# Solution key: two parameters of a donor from its dynamic polarisability

## Problem

A donor in a doped semiconductor is treated as a hydrogen atom with an isotropic effective mass $m$ and a frequency-independent relative permittivity $\varepsilon_r$. It holds one electron in the 1s state. A weak uniform field $F(t)$ acts on this electron. The polarisability is given as the volume $V=\alpha/(4\pi\varepsilon_0)$. The readings below are made for this exercise and rounded as data are. Their standard uncertainties include the rounding and are independent. Both non-zero photon energies lie below the first absorption line.

| Photon energy (meV) | $V$ (nm³) | Standard uncertainty (nm³) |
|---|---|---|
| 0 | 834 | 4 |
| 12 | 1186 | 6 |
| 16 | 1850 | 20 |

1. Derive the linear response function and its classical limit.
2. Infer $m$ and $\varepsilon_r$ from the first two rows.
3. Derive the uncertainties of the results, and test the model with the third row.

## 1. Response function

Let $H=H_0-f(t)A$, with $[H_0,\rho_0]=0$ and $\rho\to\rho_0$ for $t\to-\infty$. To first order in $f$, the von Neumann equation for $\rho=\rho_0+\rho_1$ reads

$$\dot\rho_1=-\frac{i}{\hbar}[H_0,\rho_1]+\frac{i}{\hbar}f(t)[A,\rho_0].$$

With $U(t)=e^{-iH_0t/\hbar}$ its solution is

$$\rho_1(t)=\frac{i}{\hbar}\int_{-\infty}^{t}f(s)\,U(t-s)[A,\rho_0]U^\dagger(t-s)\,ds .$$

Multiply by $B$ and take the trace. The cyclic property gives $\mathrm{Tr}([A,\rho_0]B)=\mathrm{Tr}(\rho_0[B,A])$. With $B(t)=U^\dagger(t)BU(t)$, the change of the mean value is therefore

$$\langle\delta B(t)\rangle=\int_{-\infty}^{t}\phi_{BA}(t-s)f(s)\,ds,\qquad
\phi_{BA}(t)=\frac{i}{\hbar}\langle[B(t),A(0)]\rangle_0 .$$

**Classical limit.** Define $\{X,Y\}=\partial_qX\,\partial_pY-\partial_pX\,\partial_qY$, summed over the degrees of freedom. Suppose that, as $\hbar\to0$ at fixed $t$, the Weyl symbols of $A$ and $B(t)$ tend smoothly to classical functions and the Wigner function of $\rho_0$ tends to a classical density. Moyal's expansion then turns $[B,A]/(i\hbar)$ into $\{B,A\}$, so that

$$\phi_{BA}(t)\to-\langle\{B(t),A(0)\}\rangle=\langle\{A(0),B(t)\}\rangle .$$

The Liouville equation gives the same result. Its first-order source is $-f\{A,\rho_0\}$, and integration by parts over phase space, with vanishing boundary terms, moves the bracket from $\rho_0$ to $B$ with a change of sign.

**Application to the donor.** The electron has charge $-e$ and coordinate $z$ relative to the ion. Hence $A=B=d=-ez$ and $f=F$. At $t=0$,

$$\dot\phi(0)=\frac{i}{\hbar}\Big\langle\Big[-\frac{e p_z}{m},-ez\Big]\Big\rangle=\frac{e^2}{m}
=\Big\{-ez,-\frac{ep_z}{m}\Big\}.$$

The initial slope thus has the same value in both descriptions and contains no $\hbar$. This does not make the whole response classical: the 1s state has length scale $a$ and momentum scale $\hbar/a$, whose product is $\hbar$, so its Wigner function does not tend to a smooth density of fixed width as $\hbar\to0$. The polarisability is therefore calculated from the commutator.

## 2. From the commutator to the polarisability

Insert the eigenstates of $H_0$, with excitation frequencies $\omega_j$ and the continuum included in the sum:

$$\phi(t)=\frac{2}{\hbar}\sum_j|d_{j0}|^2\sin\omega_jt .$$

For a field switched on as $e^{\eta t}$ with $\eta\to0^+$, $\alpha(\omega)=\int_0^\infty\phi(t)e^{i\omega t-\eta t}dt$. Below the first resonance this gives

$$\alpha(\omega)=\sum_j|d_{j0}|^2\left[\frac{1}{\hbar\omega_j-\hbar\omega}+\frac{1}{\hbar\omega_j+\hbar\omega}\right].$$

Define the scales

$$a=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{me^2},\qquad
E_d=\frac{\hbar^2}{ma^2}=\frac{e^2}{4\pi\varepsilon_0\varepsilon_ra},\qquad x=\frac{\hbar\omega}{E_d}.$$

In units of $a$ and $E_d$, the Hamiltonian is $h=-\tfrac12\nabla^2-1/r$, the ground-state energy is $-1/2$ and the first excitation energy is $3/8$. Therefore

$$\alpha=\frac{e^2a^2}{E_d}\,g(x),\qquad g(x)=P(\sqrt{1-2x})+P(\sqrt{1+2x}),$$

$$P(\kappa)=\langle z\psi_0|(h+\kappa^2/2)^{-1}|z\psi_0\rangle .$$

**Evaluation of $P$.** The vector $z\psi_0$ has $l=1$ and radial part $2r^2e^{-r}/\sqrt3$, in the convention where the radial function includes the factor $r$. Expand in the Sturmian functions, $n\ge2$,

$$S_n(r)=\sqrt{\frac{(n-2)!}{(n+1)!}}\,(2\kappa r)^2e^{-\kappa r}L^{(3)}_{n-2}(2\kappa r).$$

They are complete, are orthonormal with weight $1/r$, and satisfy

$$\left(-\frac12\frac{d^2}{dr^2}+\frac1{r^2}-\frac1r+\frac{\kappa^2}{2}\right)S_n=\frac{n\kappa-1}{r}S_n .$$

The inverse is thus diagonal in this basis, and

$$P(\kappa)=\frac13\sum_{n\ge2}\frac{I_n^2}{n\kappa-1},\qquad I_n=\int_0^\infty2r^2e^{-r}S_n\,dr .$$

The integral follows from the Laplace transform

$$\int_0^\infty r^3e^{-sr}L^{(3)}_{k}(2\kappa r)\,dr=\frac{(k+3)!}{k!}\frac{(s-2\kappa)^k}{s^{k+4}} .$$

Apply $-d/ds$, then set $s=1+\kappa$ and $k=n-2$. The two terms of the derivative combine into the factor $2(2-n\kappa)$, and

$$P(\kappa)=\frac{2^8\kappa^4}{3}\sum_{n=2}^{\infty}\frac{n(n^2-1)(n\kappa-2)^2}{n\kappa-1}\,\frac{(1-\kappa)^{2n-6}}{(1+\kappa)^{2n+6}} .$$

For $\kappa\to1$ the terms $n=2$ and $n=3$ survive and give $P(1)=9/4$. Hence $g(0)=9/2$.

## 3. Inversion

The static reading fixes one combination of the scales, and the ratio of the first two readings fixes $x_1=\hbar\omega_1/E_d$:

$$4\pi\varepsilon_0V_0=\frac92\frac{e^2a^2}{E_d},\qquad \frac{V_1}{V_0}=\frac{2}{9}\,g(x_1).$$

In the spectral sum, $g$ is a sum of terms $2w_j|z_{j0}|^2/(w_j^2-x^2)$ with $w_j=\hbar\omega_j/E_d$. Each contributing term increases with $x$ for $0<x<3/8$. The 1s–2p matrix element is non-zero, so $g$ diverges at $x=3/8$. A ratio larger than 1 therefore has one solution in this interval.

The ratio is 1.422. With the series evaluated from $n=2$ to $n=16$, the root is $x_1=$ 0.2204. The remaining steps are

$$E_d=\frac{\hbar\omega_1}{x_1},\qquad
a=\sqrt{\frac{8\pi\varepsilon_0V_0E_d}{9e^2}},\qquad
m=\frac{\hbar^2}{a^2E_d},\qquad
\varepsilon_r=\frac{e^2}{4\pi\varepsilon_0aE_d}.$$

They give $E_d=$ 54.4 meV and $a=$ 2.65 nm, and from these

- $m/m_e=$ 0.200
- $\varepsilon_r=$ 9.99

where $m_e$ is the free-electron mass.

## 4. How errors carry through

Write $\delta_0=\delta V_0/V_0$ and $\delta_1=\delta V_1/V_1$ for small relative errors. The photon energies are taken as exact. Define the logarithmic slope

$$s(x)=\frac{x\,g'(x)}{g(x)},\qquad s_1=s(x_1)= 0.878.$$

Differentiating the ratio equation gives $\delta_1-\delta_0=s_1\,\delta\ln x_1$. Since $E_d\propto1/x_1$,

$$\delta\ln E_d=\frac{\delta_0-\delta_1}{s_1}.$$

Elimination of $a$ shows that $m\propto V_0^{-1}E_d^{-2}$ and $\varepsilon_r\propto V_0^{-1/2}E_d^{-3/2}$. Therefore

$$\delta\ln m=-\left(1+\frac{2}{s_1}\right)\delta_0+\frac{2}{s_1}\delta_1,$$

$$\delta\ln\varepsilon_r=-\left(\frac12+\frac{3}{2s_1}\right)\delta_0+\frac{3}{2s_1}\delta_1 .$$

Let $u_0$ and $u_1$ be the relative standard uncertainties of $V_0$ and $V_1$. Independence removes the cross term:

$$u^2(\ln m)=\left(1+\frac{2}{s_1}\right)^2u_0^2+\frac{4}{s_1^2}u_1^2,$$

$$u^2(\ln\varepsilon_r)=\left(\frac12+\frac{3}{2s_1}\right)^2u_0^2+\frac{9}{4s_1^2}u_1^2 .$$

The relative uncertainties are 1.9 % for $m$ and 1.4 % for $\varepsilon_r$. They exceed those of the two readings, 0.48 % and 0.51 %.

Both results contain the same two errors, so they are correlated. Their covariance is

$$\mathrm{cov}(\ln m,\ln\varepsilon_r)=\left(1+\frac2{s_1}\right)\left(\frac12+\frac3{2s_1}\right)u_0^2+\frac{3}{s_1^2}u_1^2,$$

and the correlation coefficient is 0.999. An error that raises $m$ thus tends to raise $\varepsilon_r$ as well.

## 5. Test with the third reading

At the second non-zero photon energy, $x_2=\hbar\omega_2/E_d=$ 0.2939, which is below $3/8$. The model predicts

$$V_2^{\rm pred}=\frac29V_0\,g(x_2).$$

With $q=s(x_2)/s_1$, the error of the prediction is

$$\delta\ln V_2^{\rm pred}=\delta_0-s(x_2)\,\delta\ln E_d=(1-q)\delta_0+q\,\delta_1 .$$

The predicted volume is 1847 nm³ with standard uncertainty 34 nm³. The reading is 1850 nm³ with standard uncertainty 20 nm³. The third reading is independent of the first two, so the two variances add. The difference, reading minus prediction, is 0.082 combined standard uncertainties. Its magnitude is below one, and the third reading is consistent with the model.

The model curve steepens as the photon energy rises towards the first absorption line, and it passes close to the third reading, which was not used to fix it. The curve is $V=\frac29V_0\,g(\hbar\omega/E_d)$ with $V_0=$ 834 nm³ and $E_d=$ 54.4 meV held fixed, and the points are the three readings.

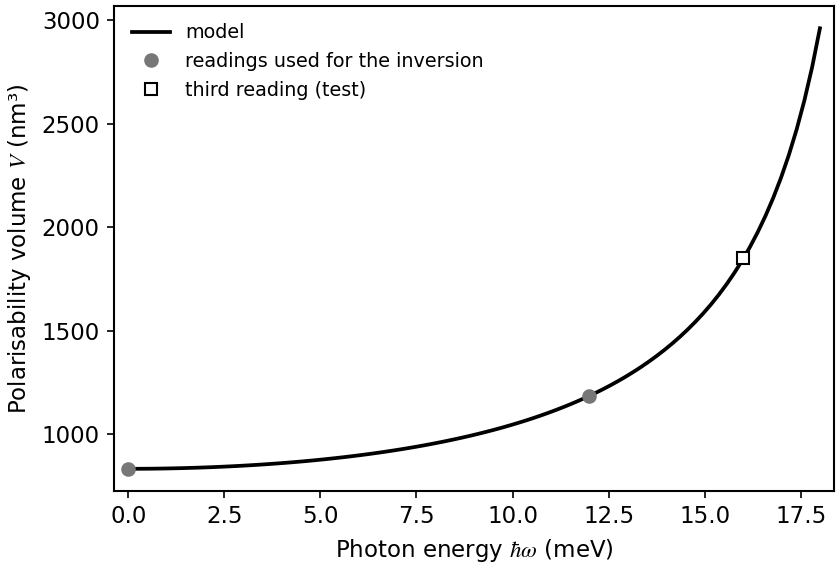

## Answer

The response function is $\phi_{BA}(t)=(i/\hbar)\langle[B(t),A(0)]\rangle_0$, with classical limit $\langle\{A(0),B(t)\}\rangle$ under the conditions of part 1. For the model donor, the data give

$$\frac{m}{m_e}= 0.200\pm 0.004,\qquad
\varepsilon_r= 9.99\pm 0.14,$$

where the intervals are one standard uncertainty.